**Prediction: set $\beta=1$, and the stretched film stops getting thinner.**

The Keating model treats a diamond-type crystal as springs. One energy term resists changes in bond length; a second, weighted by $\beta$, resists bond bending. The in-plane strain $\varepsilon_\parallel$ is imposed, as a substrate would do to a film, and the height strain $\varepsilon_\perp$ is found by going to the lowest energy. Silicon is modelled with $\beta=0.28$; $\beta=1$ is a setting of the model, not silicon.

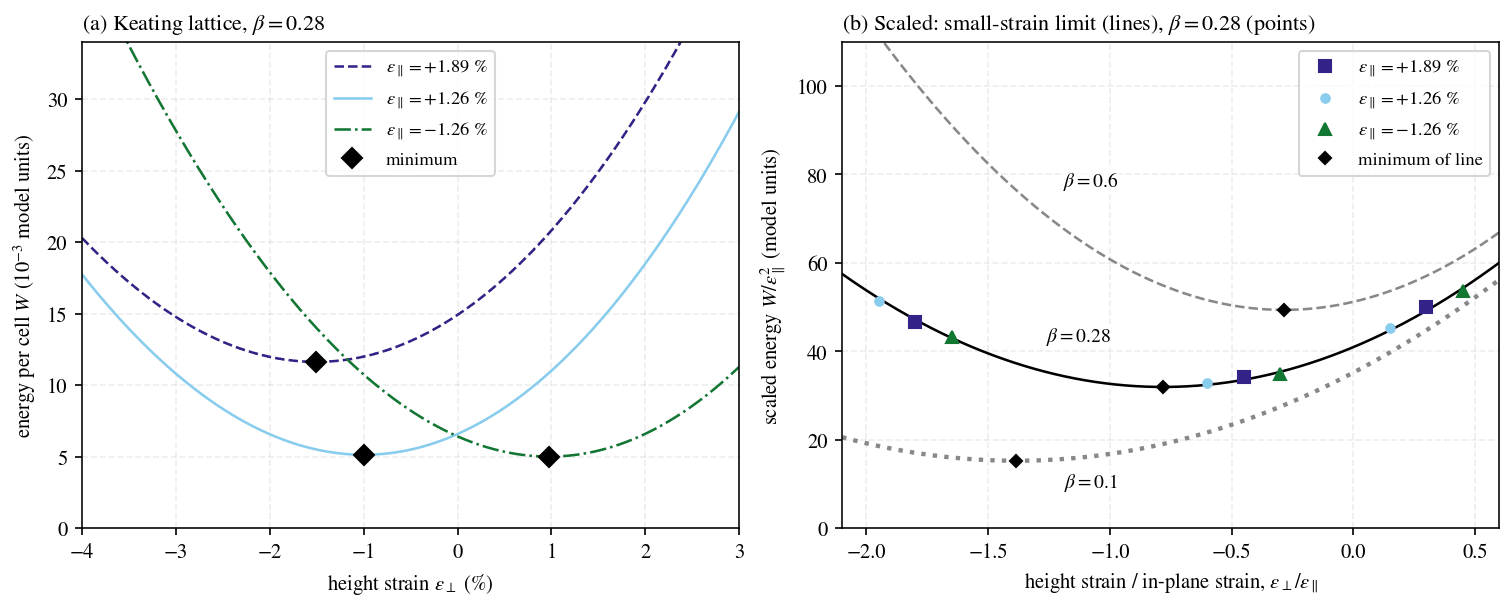

The new curve can be built from panel (b) without rerunning anything. At a fixed shape of the cell, the energy is a straight-line function of $\beta$. Going from 0.1 to 0.6 lifts it by the gap between the dotted and dashed lines; going on to 1 adds another 0.8 of that gap.

At a strain ratio of −0.5, the two lines stand near 23 and 50, so the prediction is $50+0.8\times27\approx72$. Now repeat the reading at +0.5. The gap is much smaller there, but the dashed line starts higher, and the two effects compensate: you should land at the same height as before, within reading error. In the small-strain limit each line is a parabola, so equal heights at ±0.5 put its minimum at zero. The same construction there gives a scaled energy of about 64.

Panel (a) should then change as follows:

- All three diamonds line up at $\varepsilon_\perp=0$.
- The light blue and green curves, now with minima on opposite sides, nearly coincide, with their lowest points near $64\times0.0126^2\approx0.010$, or 10 on the axis.
- The dark blue minimum sits above them, near 23.

So $\beta$ does more than stiffen the lattice. It sets how strongly the height responds to the plane, and beyond $\beta=1$ the black diamond in panel (b) should cross to positive ratios: a film stretched sideways would grow thicker.